\section*{Cross-polarised specular test on spacer lines after pitch walking}

\subsection*{The question}

A spacer pattern has two lines in each period $\Lambda$, one from each side of a removed mandrel. After pitch walking, the distances between neighbouring line centres alternate between $d=\Lambda/2+\delta$ and $\Lambda-d$; I call $\delta$ the walk. I illuminate the pattern at the wavelength $\lambda=250$~nm and form the sum of the two cross-polarised specular amplitudes,
\begin{equation}
S=r_{sp}+r_{ps}.
\end{equation}

My reference sample is a model, and all its parameters are assumed. The lines run along $y$, stand in vacuum without a substrate, and have the real relative permittivity $1+\chi_L$ with $\chi_L=0.2$. The period is $\Lambda=100$~nm, the horizontal line width $w=20$~nm, the height $h=60$~nm and the walk $\delta=5$~nm. The cross-sections are parallelograms with centre lines
\begin{equation}
x=tz\pm d/2,\qquad -h/2<z<h/2,
\end{equation}
and the common slope $t=0.02$ moves both tops towards $+x$. The beam has the polar angle $\theta=60^\circ$ and the azimuth $\phi=90^\circ$, measured from $x$, so the plane of incidence contains the line direction.

I want the sign and size of the response of $S$ when
\begin{itemize}
\item[(a)] the two lines lean in opposite directions;
\item[(b)] the common lean is reversed or doubled;
\item[(c)] the azimuth or the polar angle is changed;
\item[(d)] both lines are made taller;
\item[(e)] the walk is reversed, removed or doubled;
\item[(f)] the lines stand upright and one of them loses height.
\end{itemize}

\subsection*{Axes and phases}

Fields carry the factor $e^{-i\omega t}$, the wave number is $k=2\pi/\lambda$, and $z$ points up, towards the source. The incident and specular wave vectors are $\mathbf q-\kappa\hat{\mathbf z}$ and $\mathbf q+\kappa\hat{\mathbf z}$, with $\mathbf q=k\sin\theta\,\hat{\mathbf q}$, $\hat{\mathbf q}=(\cos\phi,\sin\phi,0)$ and $\kappa=k\cos\theta$. A wave with wave vector $\mathbf K$ has the axes $\mathbf s=\hat{\mathbf z}\times\hat{\mathbf q}$ and $\mathbf p=\mathbf s\times\mathbf K/k$, so that
\begin{equation}\label{eq:axes}
\begin{aligned}
\mathbf s&=(-\sin\phi,\cos\phi,0),\\
\mathbf p_i&=-\cos\theta\,\hat{\mathbf q}-\sin\theta\,\hat{\mathbf z},\\
\mathbf p_r&=\cos\theta\,\hat{\mathbf q}-\sin\theta\,\hat{\mathbf z}.
\end{aligned}
\end{equation}
The coefficient $r_{ab}$ is the amplitude reflected along axis $a$ for unit incident amplitude along axis $b$. Reversing $\mathbf p_r$ would reverse $r_{ps}$ and turn my sum into a difference, so the test is tied to these axes. I refer phases to the plane $z=0$ at mid-height. Moving that plane multiplies all four coefficients by one phase factor; by the sign of the signal I mean the sign of $\mathrm{Im}\,S$ with this reference.

\subsection*{What reciprocity fixes}

In this section the structure may have any linear, local, scalar permittivity that is periodic in $x$ and independent of $y$. It is nonmagnetic, has vacuum above it, and has below it a uniform half-space in which all waves travel or decay downwards.

For two source-free solutions at one frequency, the Lorentz reciprocity theorem says that $\mathbf E_1\times\mathbf H_2-\mathbf E_2\times\mathbf H_1$ has no divergence. I take solution 1 incident at $\phi$ and solution 2 at $\phi+\pi$. Their Bloch phases cancel in the products, so the period average of the $z$ component is the same above and below the structure. The average keeps the pairs of plane waves with opposite in-plane wave vectors. For such a pair, $\mathbf H=\mathbf K\times\mathbf E/(\omega\mu_0)$ and $\mathbf K\cdot\mathbf E=0$ give
\begin{equation}
\hat{\mathbf z}\cdot(\mathbf E_1\times\mathbf H_2-\mathbf E_2\times\mathbf H_1)
=\frac{K_{2z}-K_{1z}}{\omega\mu_0}\,\mathbf E_1\cdot\mathbf E_2 .
\end{equation}
Two waves that both go up or both go down have equal $K_z$ and contribute nothing. The average therefore vanishes below the structure. Above it, the incident wave of each solution pairs with the specular wave of the other, which leaves
\begin{equation}
\mathbf E_1^{i}\cdot\mathbf E_2^{r}=\mathbf E_1^{r}\cdot\mathbf E_2^{i}.
\end{equation}
By \eqref{eq:axes}, the step $\phi\to\phi+\pi$ reverses $\mathbf s$ and exchanges $\mathbf p_i$ with $\mathbf p_r$. I choose solution 1 to be $p$-polarised and solution 2 to be $s$-polarised, so $\mathbf E_1^i=\mathbf p_i$ and $\mathbf E_2^i=-\mathbf s$. The left side is then $r_{ps}(\phi+\pi)$ and the right side is $-r_{sp}(\phi)$:
\begin{equation}\label{eq:recip}
r_{sp}(\phi)=-r_{ps}(\phi+\pi),\qquad S(\phi+\pi)=-S(\phi).
\end{equation}

Turning the sample through $\pi$ about the normal is equivalent to turning the beam, and a lateral shift leaves specular amplitudes unchanged. Turning the sample therefore reverses $S$. If the turn reproduces the sample up to a shift, $S$ equals its own negative:
\begin{equation}\label{eq:test}
\text{twofold axis along the normal}\quad\Longrightarrow\quad r_{sp}+r_{ps}=0 .
\end{equation}
A nonzero sum proves that there is no such axis. For lines along $y$ the turn acts on the profile as the mirror $x\to-x$, so the test concerns the mirror symmetry of the whole period.

The converse of \eqref{eq:test} is false. At $\phi=0$ the mirror $y\to-y$ preserves the sample and both $\mathbf p$ axes while reversing $\mathbf s$, so both cross terms vanish for every profile.

\subsection*{The sum to second order in the contrast}

For sizes I return to lines in vacuum and expand the real susceptibility as $\chi(x,z)=\sum_m\chi_m(z)e^{imGx}$, with $G=2\pi/\Lambda$. The field obeys $\nabla\times\nabla\times\mathbf E-k^2\mathbf E=k^2\chi\mathbf E$. Harmonic $m$ of the source $\chi\mathbf E$ at height $z'$ radiates to height $z$ through a tensor $\mathsf g_m(u)$, where $u=z-z'$. Applying $k^2+\nabla\nabla$ to the outgoing scalar Green function $ie^{i\kappa_m|u|}/(2\kappa_m)$ gives
\begin{equation}
\mathsf g_m(u)=\frac{i}{2\kappa_m}\left(k^2\mathsf 1-\mathbf K_\pm\mathbf K_\pm\right)e^{i\kappa_m|u|}
-\hat{\mathbf z}\hat{\mathbf z}\,\delta_D(u).
\end{equation}
Here $\mathbf K_\pm=\mathbf q+mG\hat{\mathbf x}\pm\kappa_m\hat{\mathbf z}$, the sign is that of $u$, $\delta_D$ is the Dirac function, and $\kappa_0=\kappa$. My period is below $\lambda/(1+\sin\theta)=134$~nm, so all orders $m\ne0$ are evanescent, with $\kappa_m=i\gamma_m$ and
\begin{equation}
\gamma_m=\sqrt{m^2G^2+2mGk\sin\theta\cos\phi-\kappa^2}.
\end{equation}

Two iterations of the field equation, with $\mathbf e_a^r$ and $\mathbf e_b^i$ taken from \eqref{eq:axes}, give
\begin{equation}
\begin{aligned}
r_{ab}^{(1)}&=\frac{ik^2}{2\kappa}\,\mathbf e_a^r\cdot\mathbf e_b^i\int\chi_0(z)e^{-2i\kappa z}\,dz,\\
r_{ab}^{(2)}&=\frac{ik^2}{2\kappa}\sum_m\iint e^{-i\kappa(z+z')}\chi_{-m}(z)\chi_m(z')\,
\mathbf e_a^r\cdot\mathsf g_m(u)\cdot\mathbf e_b^i\,dz\,dz'.
\end{aligned}
\end{equation}
The first order has no cross terms, because $\mathbf s$ is perpendicular to both $\mathbf p$ axes. In the second order the cross terms come from $\mathbf K_\pm\mathbf K_\pm$. With $\mathbf s\cdot\mathbf K_\pm=-mG\sin\phi$ and $\mathbf p_i+\mathbf p_r=-2\sin\theta\,\hat{\mathbf z}$, the term $m=0$ drops out and the others give
\begin{equation}
\mathbf s\cdot\mathsf g_m\cdot\mathbf p_i+\mathbf p_r\cdot\mathsf g_m\cdot\mathbf s
=\mp\,imG\sin\theta\sin\phi\;e^{-\gamma_m|u|}.
\end{equation}
I fold the region $z<z'$ onto $z>z'$, combine $m$ with $-m$, and use $\chi_{-m}=\chi_m^*$:
\begin{equation}\label{eq:master}
\begin{aligned}
S={}&ikG\tan\theta\sin\phi\sum_{m\ge1}m\iint_{z>z'}e^{-i\kappa(z+z')}
\left(e^{-\gamma_mu}+e^{-\gamma_{-m}u}\right)\\
&\times\mathrm{Im}\!\left[\chi_m^*(z)\chi_m(z')\right]dz\,dz'.
\end{aligned}
\end{equation}
Every value of $S$ below is this second-order value for the model.

Equation \eqref{eq:master} responds to a change with height in the phase of a Fourier coefficient, such as a lean or an overlay offset between two levels produces. Upright lines of equal height have no such change, so their second-order sum vanishes even when unequal widths and a walk destroy the mirror symmetry.

\subsection*{The reference sample}

I write $\alpha=\pi w/\Lambda$, and $f=2w/\Lambda$ for the filled fraction. A line centred at $x_0$ contributes $c_me^{-imGx_0}$ to $\chi_m$, so the pair gives
\begin{equation}
\chi_m(z)=a_me^{-imGtz},\qquad a_m=2c_m\cos\frac{mGd}{2},\qquad
c_m=\chi_L\frac{\sin m\alpha}{\pi m}.
\end{equation}
The imaginary part in \eqref{eq:master} is $a_m^2\sin(mGtu)$. At fixed $u$, the integral over the mean height $(z+z')/2$ gives $\sin[\kappa(h-u)]/\kappa$. The remaining integral follows from
\begin{equation}
F(\gamma)=\int_0^he^{-\gamma u}\sin[\kappa(h-u)]\,du
=\frac{\gamma\sin\kappa h-\kappa\cos\kappa h+\kappa e^{-\gamma h}}{\gamma^2+\kappa^2},
\end{equation}
and with $C=\sin\theta\sin\phi/\cos^2\theta$ the result is
\begin{equation}\label{eq:lean}
\begin{aligned}
S&=2iC\sum_{m\ge1}a_m^2W_m,\\
W_m&=\frac{mG}{2}\,\mathrm{Im}\left[F(\gamma_m-imGt)+F(\gamma_{-m}-imGt)\right].
\end{aligned}
\end{equation}
A common lean thus makes $S$ purely imaginary.

For reasoning I use the limit of fine pitch, $G\gg k$ and $Gh\gg1$. There $\gamma_{\pm m}\to mG$, and every $W_m$ tends to $W_\infty=t\sin(\kappa h)/(1+t^2)$. For lines that do not overlap, Parseval's theorem gives $\sum_{m\ge1}a_m^2=\chi_L^2f(1-f)/2$, so
\begin{equation}\label{eq:fine}
S_\infty=i\chi_L^2f(1-f)\,\frac{\sin\theta\sin\phi}{\cos^2\theta}\,\frac{t}{1+t^2}\,\sin\kappa h .
\end{equation}
Carrying the expansion of $F$ one step further, to first order in $t$, I find
\begin{equation}\label{eq:next}
W_m\simeq t\left(\sin\kappa h-\frac{2\kappa\cos\kappa h}{mG}\right).
\end{equation}
The reference sample has $\kappa h=0.754$, below $\pi/2$. I therefore expect a positive signal smaller than the fine-pitch value $10^6\,\mathrm{Im}\,S_\infty=455$.

For calculation I rewrite \eqref{eq:lean} as
\begin{equation}\label{eq:work}
S=S_\infty+2iC\sum_{m\ge1}a_m^2\,(W_m-W_\infty),
\end{equation}
whose terms fall as $m^{-3}$, and keep 40 terms. This gives $10^6\,\mathrm{Im}\,S=366$, positive and smaller as expected; the next 40 terms change that number by $-0.038$. I call this value of the sum $S_{\rm ref}$. Against the first-order amplitude $r_{ss}^{(1)}=i\chi_Lf\sin(\kappa h)/(2\cos^2\theta)$ it amounts to $0.335$ per cent, a ratio independent of the reference plane.

\subsection*{(a) Opposite leans}

\emph{Reasoning.} I replace the centre lines by $x=\pm(d/2+bz)$, with any slope $b$ that keeps the lines apart. Each line is asymmetric and the pitch has walked, but the two lines are mirror images about the mandrel centre $x=0$. By \eqref{eq:test} the whole signal disappears, whatever the walk and the contrast.

\emph{Calculation.} The coefficients become $\chi_m(z)=2c_m\cos[mG(d/2+bz)]$. They are real, so the integrand of \eqref{eq:master} vanishes and $S=0$. The test is blind to pitch walking between mirror-image spacers, however asymmetric each spacer is.

\subsection*{(b) to (d) Lean, beam direction and height}

\emph{Reasoning for the lean.} Reversing $t$ is the same as turning the sample through $\pi$, so $S$ changes sign and keeps its size at any contrast. Doubling $t$ multiplies \eqref{eq:fine} by $2(1+t^2)/(1+4t^2)$, so I expect the signal to keep its sign and very nearly double.

\emph{Reasoning for the beam.} Going to $\phi=270^\circ$ reverses $S$ by \eqref{eq:recip}. Going to $\phi=30^\circ$ should halve it, through the factor $\sin\phi$. Lowering the polar angle to $\theta=45^\circ$ multiplies $C$ by $0.408$ and $\sin\kappa h$ by $1.28$. The first factor outweighs the second, so I expect a weaker signal of the same sign.

\emph{Reasoning for the height.} I keep the phase reference at mid-height. The signal follows $\sin\kappa h$, so doubling the height to $120$~nm should raise it by the factor $2\cos\kappa h=1.46$. The relative size of the negative correction in \eqref{eq:next} is proportional to $\cot\kappa h$, which falls from $1.06$ to $0.063$, so the full gain should be larger than this. The fine-pitch signal changes sign at $\kappa h=\pi$, that is at $h=250$~nm. A fivefold height of $300$~nm should therefore give a negative signal with the lean unchanged.

\emph{Calculation.} The predicted column holds ratios of \eqref{eq:fine}, and the calculated column holds ratios of \eqref{eq:work}.

\begin{center}
\begin{tabular}{lrr}
\hline
Change & Predicted $S/S_{\rm ref}$ & Calculated $S/S_{\rm ref}$\\
\hline
$t\to-t$ & $-1.000$ & $-1.000$\\
$t\to2t$ & $1.998$ & $1.998$\\
$\phi=270^\circ$ & $-1.000$ & $-1.000$\\
$\phi=30^\circ$ & $0.500$ & $0.527$\\
$\theta=45^\circ$ & $0.522$ & $0.543$\\
$h\to2h$ & $1.458$ & $1.761$\\
$h\to5h$ & $-0.859$ & $-0.801$\\
\hline
\end{tabular}
\end{center}

Every sign is as predicted. The sizes agree within a tenth, except for the doubled height, where the gain is larger for the reason given above. At $\phi=30^\circ$ the excess over one half comes from the splitting of $\gamma_m$ and $\gamma_{-m}$, the one place besides $C$ where $\phi$ enters \eqref{eq:lean}. The last row shows that I need to know the height before I can read the direction of the lean from the sign of $S$.

Up to what height does a positive lean give a positive signal? I plot $10^6\,\mathrm{Im}\,S$ from \eqref{eq:work} and its fine-pitch limit \eqref{eq:fine} against $h$, keeping $t=0.02$, $\delta=5$~nm, $\theta=60^\circ$, $\phi=90^\circ$ and the other reference values fixed. The limit changes sign at $h=250$~nm, while the full sum, shifted towards greater heights by the correction in \eqref{eq:next}, stays positive slightly longer before it too turns negative.

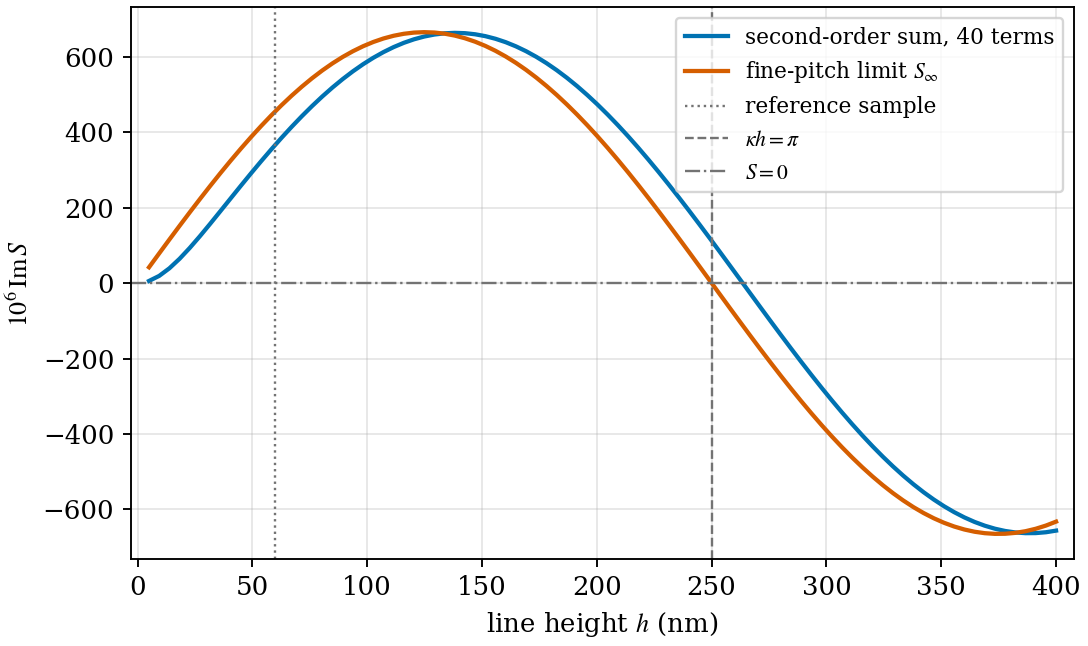

\subsection*{(e) The walk at fixed lean}

\emph{Reasoning.} For two identical lines, $\delta\to-\delta$ shifts the pattern by half a period. Hence $S$ is even in $\delta$, and reversing the walk changes nothing. The weights are
\begin{equation}
a_m^2=2c_m^2\left[1+(-1)^m\cos mG\delta\right].
\end{equation}
A walk moves weight from even to odd harmonics, among them $m=1$, while the Parseval sum stays fixed. The first term of \eqref{eq:next} therefore contributes no change. The second term makes $W_m$ smallest at $m=1$, so I expect a walk to weaken the signal.

For the size I need the series
\begin{equation}\label{eq:log}
\sum_{m\ge1}\frac{(-1)^m\sin^2m\alpha}{m}=\frac12\ln\cos\alpha,\qquad 0<\alpha<\frac{\pi}{2},
\end{equation}
which follows from $\sum_{m\ge1}(-1)^m\cos(mv)/m=-\ln[2\cos(v/2)]$ for $|v|<\pi$. To second order in $\delta$, it shows that $\sum_{m\ge1}a_m^2/m$ changes by $-(\chi_LG\delta/\pi)^2\ln(\cos\alpha)/2$. Equations \eqref{eq:lean} and \eqref{eq:next} then give
\begin{equation}
S(\delta)-S(0)\simeq\frac{2i}{\pi^2}\,C\chi_L^2\,t\,\kappa G\delta^2\cos\kappa h\,\ln\cos\alpha .
\end{equation}
The logarithm is negative, which confirms the sign. Removing the walk should change $10^6\,\mathrm{Im}\,S$ by $+1.7$, and doubling it to $10$~nm should change it by $-5.1$.

\emph{Calculation.} Equation \eqref{eq:work} gives $+1.7$ and $-5.3$, both within a tenth of the estimates. Doubling the walk thus changes the signal by $-1.5$ per cent, whereas doubling the lean changes it by $+99.8$ per cent.

\subsection*{(f) Upright lines of unequal height}

\emph{Reasoning.} I start from $t=0$, where $S=0$, and remove an assumed $\eta=3$~nm from the top of the line at $x=-d/2$. Without a walk, the tall line is midway between its short neighbours, and its centre is a mirror plane. Without the height loss, $x=0$ is a mirror plane. The signal needs both defects, and its leading term should be proportional to $\eta\delta$. Reversing $\delta$ now mirrors the pattern, so $S$ is odd in the walk.

For $\delta>0$ the nearer neighbour of the tall line lies on its $+x$ side. This close pair has its top displaced towards $-x$, as it would under a negative lean, so I expect a negative signal.

The step is at $z_0=h/2-\eta$. Above it $\chi_m=c_me^{-imGd/2}$, and below it $\chi_m=a_m$. The contributions to \eqref{eq:master} come from $z>z_0>z'$, where
\begin{equation}
\mathrm{Im}\!\left[\chi_m^*(z)\chi_m(z')\right]=c_m^2\sin mGd=(-1)^mc_m^2\sin mG\delta .
\end{equation}
For fine pitch and $G\eta\ll1$, both heights lie near $h/2$, the $z$ integral gives $\eta$, and the $z'$ integral gives $1/(mG)$. To first order in $\delta$, the series \eqref{eq:log} then yields
\begin{equation}
S\simeq\frac{i\chi_L^2}{\pi^2}\,k\eta\,G\delta\,\tan\theta\sin\phi\;e^{-i\kappa h}\ln\cos\alpha .
\end{equation}
This predicts $10^6|S|=35$, with a negative imaginary part because $\cos\kappa h>0$.

\emph{Calculation.} At $\phi=\pi/2$ I have $\gamma_{-m}=\gamma_m$ and $\gamma_m^2+\kappa^2=m^2G^2$. The two integrals in \eqref{eq:master} factorise, and
\begin{equation}
\begin{aligned}
S={}&\frac{2ik\tan\theta}{G}\,e^{-2i\kappa z_0}\sum_{m\ge1}\frac{c_m^2\sin mGd}{m}\\
&\times\left[1-e^{-(\gamma_m+i\kappa)\eta}\right]\left[1-e^{-(\gamma_m-i\kappa)(h-\eta)}\right].
\end{aligned}
\end{equation}
With 40 terms I obtain $10^6\,\mathrm{Im}\,S=-31$, $10^6\,\mathrm{Re}\,S=-13$ and $10^6|S|=34$. The sign is as predicted, and the modulus is within a tenth of the estimate. Removing the walk gives zero, reversing it reverses $S$, and doubling it multiplies $|S|$ by $2.1$.

Scaling the reference signal linearly in $t$, I find that a common slope of $-1.7$ parts per thousand would give the same imaginary part. A common lean gives no real part by \eqref{eq:lean}, so in this model the phase of $S$ separates the two causes. The response to the walk separates them as well: it is even for a common lean and odd for upright lines of unequal height.